We calculated how an ultrathin insulator between a metal and an n-type semiconductor changes the resistance of the contact at 300 K and very small voltage. The purpose was to choose an insulator and its thickness for a square contact 0.1 mm on a side that must stay below 10 Ω. Its area is $10^{-4}\ \mathrm{cm^2}$, so the specific contact resistance $\rho$ (resistance times area) must stay below $10\ \Omega\times10^{-4}\ \mathrm{cm^2}=10^{-3}\ \Omega\,\mathrm{cm^2}$. Two model insulators were compared, differing only in band offset: the height of their conduction-band edge above that of the semiconductor.

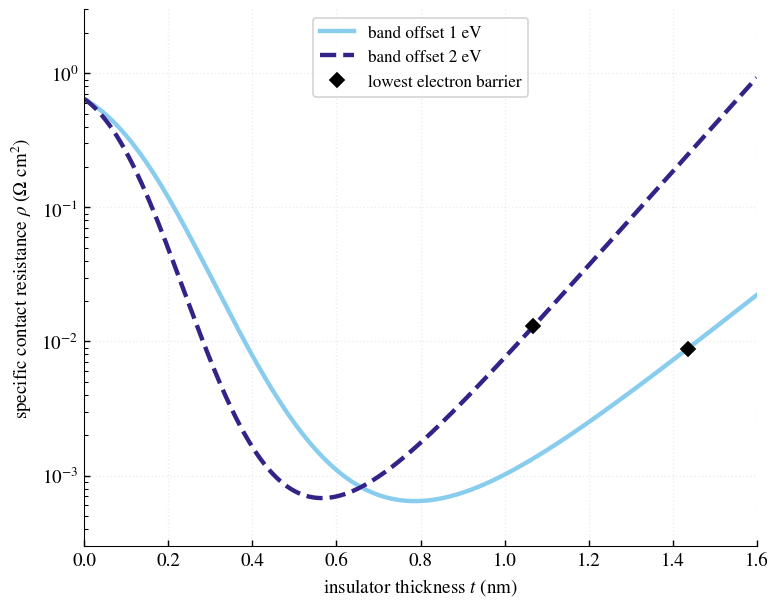

**Figure 1. Contact resistance against insulator thickness.** Calculated specific contact resistance $\rho$ (logarithmic scale) for band offsets of 1 eV (solid, light blue) and 2 eV (dashed, dark blue). Black diamonds mark the thickness at which the energy barrier for electrons in the semiconductor is lowest. The model combines the electrostatics of the contact with an approximate treatment of tunnelling. Its parameters are round numbers that describe no particular material, and thickness varies continuously, whereas real layers grow in atomic steps.

The two valleys in Fig. 1 are almost equally deep, so the lowest attainable resistance hardly favours either insulator. The thickness tolerance does. Along the horizontal line $\rho=10^{-3}\ \Omega\,\mathrm{cm^2}$, the solid curve stays below the limit from about 0.62 to 1.0 nm, a window of nearly 0.4 nm; the dashed curve's window is only about two-thirds as wide. A deposition process accurate to ±0.15 nm needs 0.30 nm, which only the 1 eV insulator provides. The target should be the middle of its window, about 0.8 nm. If the process can make only thinner films, the choice may reverse: to the left of the point where the curves cross inside the valleys, the 2 eV insulator has the lower resistance. At 0.4 nm its advantage is about a factor of five, although neither insulator meets the 10 Ω limit there.

The similar depths and different widths have a common origin. Electron waves from the metal leak through the insulator and create states at the semiconductor surface, which hold the electron barrier high. A thicker layer suppresses this leakage and lowers the barrier, giving the steep fall on the left. But the current must tunnel through the same layer, and this cost eventually produces the rise on the right. A larger offset makes the waves decay faster, so both the benefit and the cost arrive at smaller thickness. The decay rate varies as the square root of the height of the insulator's band edge above the Fermi level, here roughly 1.15 and 2.15 eV. The thickness scale should therefore shrink by $\sqrt{2.15/1.15}\approx1.37$. Dividing the thickness at the bottom of the solid valley by this number predicts the bottom of the dashed one to within the accuracy of reading the graph. The 2 eV insulator thus reaches nearly the same compromise in a thinner film, but leaves less room for thickness errors.

The diamonds show why the lowest barrier is the wrong design target. Each lies well up the right-hand branch of its curve, where further thickening no longer lowers the barrier but still impedes tunnelling. Comparing each diamond with the floor of its own valley gives a resistance penalty of more than ten for both insulators, and the larger penalty belongs to the higher offset. For this contact we therefore select the 1 eV insulator and use 0.8 nm as the centre of a trial series, not as a final recipe: a fuller count of the leaked metal states moves its resistance minimum to near 0.65 nm. The trials should be ranked by measured resistance, not by barrier height.